# Sampling error of a tested fleet of SF₆ oxidizers

## Problem

A fleet of $N$ heated oxidizers treats SF₆. The destruction or removal efficiency (DRE) of unit $i$ is

$$d_i=1-\frac{m_i^{\mathrm{out}}}{m_i^{\mathrm{in}}},$$

where $m_i^{\mathrm{in}}$ and $m_i^{\mathrm{out}}$ are the masses of SF₆ that enter and leave the unit during one accounting period. Of the $N$ units, $n$ are tested, and their mean DRE is assigned to the whole fleet. The premises are:

- **P1, equal weights.** Every unit receives the same known mass $m>0$ of SF₆, and all of this gas passes through the unit.
- **P2, fixed efficiencies.** Each $d_i$ is a fixed number between 0 and 1 for the period, and a test returns this number without measurement error. At least one $d_i$ is less than 1.
- **P3, random choice without replacement.** The tested units are distinct, and each of the $\binom Nn$ possible subsets is equally probable.

**(a)** Identify the smallest fleet in which the sample mean can be in error and the sample also supplies a variance between units. List its samples and find the variance of the estimated mean DRE.

**(b)** For that fleet, construct an unbiased estimate of this variance from the tested units. Relate it, sample by sample, to the error that is made.

**(c)** Find the relative standard error of the estimated residual SF₆ emission.

**(d)** Evaluate the results for a numerical model fleet.

**(e)** Derive the formulas for general $N$ and $n$ and compare them with the smallest fleet.

**(f)** Find how many units of a larger fleet must be tested to reach a prescribed relative standard error of the emission.

## Conventions

The fleet mean $\mu$, the deviations $\delta_i$, their sum of squares $Q$ and the fleet variance $S^2$ are

$$\mu=\frac1N\sum_{i=1}^N d_i,\qquad \delta_i=d_i-\mu,\qquad Q=\sum_{i=1}^N\delta_i^2,\qquad S^2=\frac{Q}{N-1}. \tag{1}$$

These are fixed properties of the fleet. The deviations sum to zero. Squaring that sum gives

$$\sum_{i\ne j}\delta_i\delta_j=-Q, \tag{2}$$

where the sum runs over ordered pairs.

For a sample $A$ of $n$ units, the sample mean and the sample variance are

$$\bar d=\frac1n\sum_{i\in A}d_i,\qquad s^2=\frac{1}{n-1}\sum_{i\in A}(d_i-\bar d)^2. \tag{3}$$

They change from sample to sample. Angle brackets denote the average over all samples with the equal probabilities of P3. An estimate is called unbiased if its average equals the quantity estimated.

The error of the estimated mean DRE is $e=\bar d-\mu$, and its mean square is $V=\langle e^2\rangle$. When $\langle e\rangle=0$, $V$ is the variance of $\bar d$ and $\sqrt V$ is its standard error. The fraction of SF₆ that survives unit $i$ is called its slip, $p_i=1-d_i$. Numerical DREs are quoted in percent, and their differences in percentage points (pp), with 1 pp equal to 1/100.

## Solution

### (a) Three units, two of them tested

The sample variance in (3) requires $n\ge2$. A sampling error requires $n<N$, because for $n=N$ the sample is the fleet and $\bar d=\mu$. The smallest case that meets both requirements is therefore

$$N=3,\qquad n=2,\qquad S^2=\frac Q2 .$$

There are three samples, each with probability 1/3. Label a sample by the unit $k$ that it leaves out, and call the two tested units $i$ and $j$. Since $d_i+d_j=3\mu-d_k$,

$$\bar d_k=\frac{3\mu-d_k}{2}=\mu-\frac{\delta_k}{2},\qquad e_k=-\frac{\delta_k}{2}. \tag{4}$$

Leaving out a unit whose DRE lies below the fleet mean thus makes the estimate too high, by half the deviation of that unit.

The average error is

$$\langle e\rangle=-\frac16(\delta_1+\delta_2+\delta_3)=0,$$

so $\bar d$ is unbiased. Its variance is

$$V=\frac13\sum_{k=1}^3\frac{\delta_k^2}{4}=\frac{Q}{12}=\boxed{\frac{S^2}{6}}. \tag{5}$$

To express $V$ through the DREs themselves, add the squared differences of the three pairs. Each $\delta_i^2$ occurs twice, and the cross terms follow from (2):

$$\sum_{i<j}(d_i-d_j)^2=2Q-\sum_{i\ne j}\delta_i\delta_j=3Q .$$

Hence

$$V=\frac{(d_1-d_2)^2+(d_1-d_3)^2+(d_2-d_3)^2}{36}. \tag{6}$$

The variance vanishes when the three oxidizers have the same DRE and is positive otherwise. By P2 the tests contribute nothing to it: it comes from the choice of the unit that is left out.

### (b) The variance estimated from the sample

Equation (6) contains the DRE of the untested unit, so it cannot be evaluated from the two test results. The sample does supply $s^2$. Each tested unit lies at a distance $\lvert d_i-d_j\rvert/2$ from the sample mean, and the divisor in (3) is 1. Therefore

$$s_k^2=\frac{(d_i-d_j)^2}{2}.$$

With $\delta_i+\delta_j=-\delta_k$ and $\delta_i^2+\delta_j^2=Q-\delta_k^2$,

$$(d_i-d_j)^2=2(\delta_i^2+\delta_j^2)-(\delta_i+\delta_j)^2=2Q-3\delta_k^2,$$

so that

$$s_k^2=Q-\frac32\delta_k^2. \tag{7}$$

The average of $\delta_k^2$ over the three samples is $Q/3$. It follows that

$$\langle s^2\rangle=Q-\frac Q2=S^2 .$$

Replacing $S^2$ by $s^2$ in (5) consequently gives an unbiased estimate of the variance:

$$\boxed{v_k=\frac{s_k^2}{6}=\frac{(d_i-d_j)^2}{12}},\qquad \langle v\rangle=V. \tag{8}$$

The variance $V$ is one number for the fleet, whereas its estimate $v_k$ depends on the sample drawn. To relate $v_k$ to the error made, divide (7) by 6 and use $e_k^2=\delta_k^2/4$ from (4). This gives $v_k=Q/6-e_k^2$, or

$$\boxed{\frac{v_k+e_k^2}{2}=V}\qquad\text{for each }k. \tag{9}$$

Two consequences follow for the three-unit fleet.

First, the sum in (9) is the same for all samples. The sample with the largest error in magnitude therefore reports the smallest estimated standard error $\sqrt{v_k}$.

Second, the square root of the unbiased estimate is biased. Expanding the square shows that

$$\langle\sqrt v\rangle^2=V-\Big\langle\big(\sqrt v-\langle\sqrt v\rangle\big)^2\Big\rangle .$$

The last term is positive unless the three $v_k$ coincide. By (7) they would then have equal $\lvert\delta_k\rvert$, and three numbers of equal nonzero magnitude cannot sum to zero. Hence $\langle\sqrt v\rangle<\sqrt V$ whenever $Q>0$.

### (c) Residual emission

The first steps hold for any $N$ and $n$. By P1 the mass of SF₆ that leaves the fleet, and its estimate from the sample, are

$$M=m\sum_{i=1}^N(1-d_i)=Nm(1-\mu),\qquad \hat M=Nm(1-\bar d). \tag{10}$$

Their difference is

$$\hat M-M=-Nm\,e .$$

An overestimate of the DRE is thus an underestimate of the emission. When $\bar d$ is unbiased, so is $\hat M$, and the standard error of $\hat M$ is $Nm\sqrt V$. P2 ensures $M>0$. Define the relative standard error $r$ as the standard error of $\hat M$ divided by $M$. The factor $Nm$ cancels:

$$\boxed{r=\frac{\sqrt{\langle(\hat M-M)^2\rangle}}{M}=\frac{\sqrt V}{1-\mu}}. \tag{11}$$

For $\mu>0$ the relative standard error of the mean DRE itself is $r_d=\sqrt V/\mu$, so

$$r=\frac{\mu}{1-\mu}\,r_d. \tag{12}$$

The factor in (12) is the ratio of the removed mass $Nm\mu$ to the emitted mass $Nm(1-\mu)$. The estimates of these two masses add up to the known input $Nm$. They therefore have the same absolute standard error, which is referred to different masses in $r_d$ and in $r$.

For the three-unit fleet insert (5) or (6) into (11), and use $1-\mu=(p_1+p_2+p_3)/3$:

$$r=\frac{S}{\sqrt6\,(1-\mu)}=\frac{\sqrt{(p_1-p_2)^2+(p_1-p_3)^2+(p_2-p_3)^2}}{2(p_1+p_2+p_3)}. \tag{13}$$

Multiplying all three slips by a common positive factor multiplies the emission and its standard error by that factor and leaves $r$ unchanged.

The counterpart of (11) that can be computed from the tests replaces $V$ by $v_k$ and $\mu$ by $\bar d_k$. For $p_i+p_j>0$ it is

$$\hat r_k=\frac{\sqrt{v_k}}{1-\bar d_k}=\frac{\lvert p_i-p_j\rvert}{\sqrt3\,(p_i+p_j)}. \tag{14}$$

Both its numerator and its denominator depend on the sample.

### (d) Numbers for a model fleet

Take a model fleet with the assumed DREs $d_1$ = 98 %, $d_2$ = 96 % and $d_3$ = 88 %. Each unit receives an assumed SF₆ mass of $m$ = 100 kg in the period. All numerical results below belong to this model.

**The fleet.** The mean DRE is $\mu$ = 94 %. The three deviations are 4 pp, 2 pp and −6 pp. Equation (1) gives $Q$ = 56 pp² and $S^2$ = 28 pp². The units emit 2 kg, 4 kg and 12 kg of SF₆, which add up to $M$ = 18 kg.

**The three samples.** Equations (3), (4) and (8) give the following values.

| Tested units | $k$ | $\bar d_k$ (%) | $e_k$ (pp) | $e_k^2$ (pp²) | $s_k^2$ (pp²) | $v_k$ (pp²) |
|---|---|---|---|---|---|---|
| 2 and 3 | 1 | 92 | −2 | 4 | 32 | 5.33 |
| 1 and 3 | 2 | 93 | −1 | 1 | 50 | 8.33 |
| 1 and 2 | 3 | 97 | 3 | 9 | 2 | 0.333 |
| Average | | 94 | 0 | 4.67 | 28 | 4.67 |

The average of $e_k^2$ is the variance obtained by enumeration. It agrees with the closed form $S^2/6$ = 4.67 pp² and with the average of $v_k$. The average of $s_k^2$ reproduces $S^2$. In every row $e_k^2+v_k$ equals twice the variance, 9.33 pp², as (9) requires. The standard error of the estimated mean DRE is

$\sqrt V$ = **2.16 pp**.

**The emission estimates.** Equations (10) and (14) give the second table.

| $k$ | $\hat M_k$ (kg) | $\hat M_k-M$ (kg) | $\sqrt{v_k}$ (pp) | $\hat r_k$ (%) |
|---|---|---|---|---|
| 1 | 24 | 6 | 2.31 | 28.9 |
| 2 | 21 | 3 | 2.89 | 41.2 |
| 3 | 9 | −9 | 0.577 | 19.2 |

The three estimates average to 18 kg, the true emission. The root mean square of their errors is 6.48 kg, which is 36.0 % of $M$. Equation (11) reaches the same figure by dividing 2.16 pp by the mean slip of 6 %:

$r$ = **36.0 %**.

The relative standard error of the mean DRE is $r_d$ = 2.30 %. That of the emission is larger by the factor $\mu/(1-\mu)$ = 15.7 of (12).

Sample 3 leaves out the unit with the lowest DRE. It has the largest error in magnitude and the smallest estimated standard error, and the ratio of the two is 5.20. The average of $\sqrt{v_k}$ over the samples is 1.92 pp, which is below $\sqrt V$. Both consequences derived in (b) thus appear in the numbers.

### (e) General fleet and comparison

Let $N\ge2$ and $1\le n\le N$. Define the indicator $I_i$ as 1 if unit $i$ is tested and 0 otherwise, so that $I_i^2=I_i$. The samples that contain a given unit number $\binom{N-1}{n-1}$. Those that contain two given units number $\binom{N-2}{n-2}$, which is read as zero for $n=1$. Dividing by $\binom Nn$, as P3 prescribes, gives

$$\langle I_i\rangle=\frac nN,\qquad \langle I_iI_j\rangle=\frac{n(n-1)}{N(N-1)}\quad(i\ne j). \tag{15}$$

**Mean.** The error of the sample mean is

$$e=\frac1n\sum_{i=1}^N I_i\,\delta_i .$$

Its average is $\langle e\rangle=\frac1N\sum_i\delta_i=0$. The estimates $\bar d$ and $\hat M$ are therefore unbiased for every $n$.

**Variance.** Square $e$, separate the terms with $i=j$ from those with $i\ne j$, and use (15) and (2):

$$V=\frac1{n^2}\left[\frac nN\,Q-\frac{n(n-1)}{N(N-1)}\,Q\right]=\frac{Q}{nN}\,\frac{N-n}{N-1}.$$

With $Q=(N-1)S^2$ this becomes

$$\boxed{V=\left(1-\frac nN\right)\frac{S^2}{n}}. \tag{16}$$

The factor $1-n/N$, the finite-population correction, is the untested fraction of the fleet.

**Estimated variance.** Let $n\ge2$. Write $d_i-\bar d=\delta_i-e$ in (3). The deviations $\delta_i$ of the tested units sum to $ne$, so

$$(n-1)s^2=\sum_{i=1}^N I_i\,\delta_i^2-ne^2 .$$

Averaging with (15) and (16) gives

$$(n-1)\langle s^2\rangle=\frac nN(N-1)S^2-\left(1-\frac nN\right)S^2=(n-1)S^2 .$$

Hence $\langle s^2\rangle=S^2$, and an unbiased estimate of $V$ is

$$\boxed{v=\left(1-\frac nN\right)\frac{s^2}{n}}. \tag{17}$$

**Residual emission.** Insert (16) into (11). The relative standard error and, for $\bar d<1$, its counterpart from the sample are

$$\boxed{r=\frac{S}{1-\mu}\sqrt{\frac1n-\frac1N}},\qquad \hat r=\frac{s}{1-\bar d}\sqrt{\frac1n-\frac1N}. \tag{18}$$

Equations (16) to (18) hold under P1 to P3, with $n\ge2$ wherever $s$ appears. The derivation uses no assumption about the shape of the distribution of DREs among the units.

**Comparison with the three-unit fleet.** For $N=3$ and $n=2$ the coefficient $(1-n/N)/n$ is $\frac13\cdot\frac12=\frac16$. Equations (16), (17) and (18) then reduce to (5), (8), (13) and (14), which were found by listing the samples.

The same fleet checks the dependence on $n$. With one unit tested, the three possible errors are the $\delta_i$ themselves, and their mean square is $Q/3$. With all three tested, the error is zero. Since $S^2=Q/2$, enumeration and the general formula agree for each sample size:

| $n$ | $V$ by enumeration | $V$ from (16) | $\sqrt V$ (pp) | $r$ (%) |
|---|---|---|---|---|
| 1 | $Q/3$ | $\frac{2}{3}S^2$ | 4.32 | 72.0 |
| 2 | $Q/12$ | $S^2/6$ | 2.16 | 36.0 |
| 3 | $0$ | $0$ | 0 | 0 |

**Origin of the correction.** Draw the two units of the small fleet one after the other. Each draw has the variance $\sigma^2=Q/3$, where $\sigma^2=Q/N$ denotes the fleet variance with divisor $N$. Without replacement there are six equally probable ordered pairs, and by (2) the covariance of the two draws is $-Q/6$. The variance of their mean is

$$\frac14\left[2\cdot\frac Q3+2\cdot\left(-\frac Q6\right)\right]=\frac Q{12},$$

in agreement with (5). With replacement there are nine equally probable ordered pairs. The covariance is then $\frac19\left(\sum_i\delta_i\right)^2=0$, and the variance of the mean is $Q/6$. For the model fleet this corresponds to a standard error of 3.06 pp and a relative standard error of the emission of 50.9 %.

The negative covariance thus halves the variance. To see how this factor 1/2 fits with $1-n/N=1/3$, rewrite (16) with $S^2=N\sigma^2/(N-1)$:

$$V=\frac{N-n}{N-1}\,\frac{\sigma^2}{n}. \tag{19}$$

The factor $(N-n)/(N-1)$, here 1/2, multiplies $\sigma^2/n$, the variance with replacement. The factor $1-n/N$, here 1/3, multiplies $S^2/n$. The two products are equal.

### (f) Number of tests for a larger fleet

Define the coefficient of variation of the slips as $C=S/(1-\mu)$, and let $C>0$. Equation (18) reads

$$r^2=C^2\left(\frac1n-\frac1N\right).$$

The right side decreases as $n$ grows. A target $r\le r_0$, with $r_0>0$, is met when

$$\boxed{n\ge\frac{NC^2}{C^2+Nr_0^2}}. \tag{20}$$

At fixed $C$, this bound increases with $N$ and tends to $C^2/r_0^2$.

Take a model fleet with $G$ = 10 units at each of the three assumed DREs of part (d), so that $N=3G$ = 30, and set the target at $r_0$ = 10 %. The mean DRE is unchanged, and the sum of squares is $G$ times that of the small fleet. Equation (1) gives $S^2$ = 19.3 pp², and hence $C$ = 0.732.

The bound (20) is 19.2. The smallest admissible whole number of tests is therefore

$n$ = **20**.

It gives $r$ = 9.46 %, which meets the target. One test fewer gives 10.2 %, which does not.

The curve of $r$ against $n$ from (18), drawn for $N$ = 30 and $C$ = 0.732 with $n$ treated as continuous, falls steeply over the first few tests, crosses the target of 10 % at the bound 19.2 and reaches zero at $n=N$. The curve for sampling with replacement, where $V=\sigma^2/n$, starts from the same 72.0 % at $n=1$ but is still at 13.1 % after 30 tests, above the target. The ratio of the two curves is the square root of the factor $(N-n)/(N-1)$ in (19).

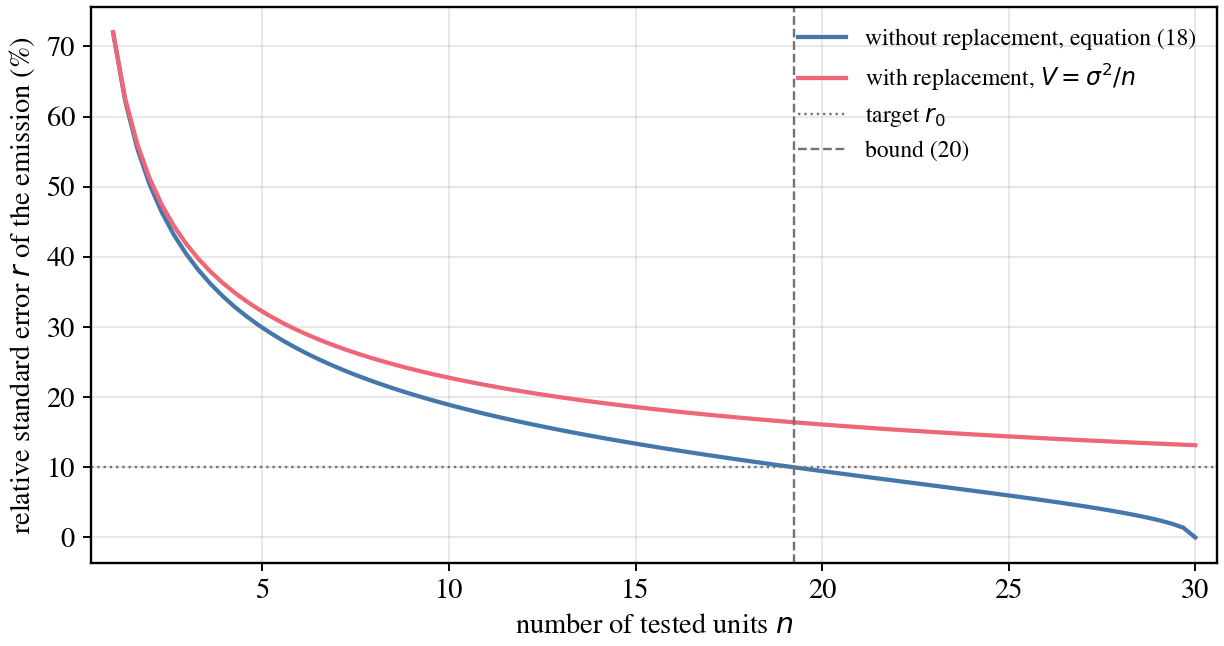

**Check by counting.** Suppose a sample contains $a$, $b$ and $c=n-a-b$ units of the three kinds. Its probability and its mean are

$$P(a,b)=\frac{\binom Ga\binom Gb\binom Gc}{\binom{3G}{n}},\qquad \bar d=\frac{ad_1+bd_2+cd_3}{n},$$

where a binomial coefficient is zero if its lower entry lies outside the range from 0 to $G$. Summing $P(a,b)\,(\bar d-\mu)^2$ over $a$ and $b$ gives $V$ = 0.322 pp². Equation (16) gives 0.322 pp², the same value.

**Comparison at equal tested fraction.** The required sample is two thirds of the larger fleet, the same fraction as in the three-unit model. The two fleets also have the same $\mu$ and the same $\sigma^2$. With the tested fraction $f=n/N$, equation (19) becomes

$$V=\frac{1-f}{f}\,\frac{\sigma^2}{N-1}.$$

At equal $f$, $\mu$ and $\sigma^2$, the relative standard error is therefore proportional to $1/\sqrt{N-1}$. In going from three units to 30 it falls by the factor $\sqrt{(N-1)/2}$ = 3.81, from 36.0 % to 9.46 % of the residual SF₆ emission.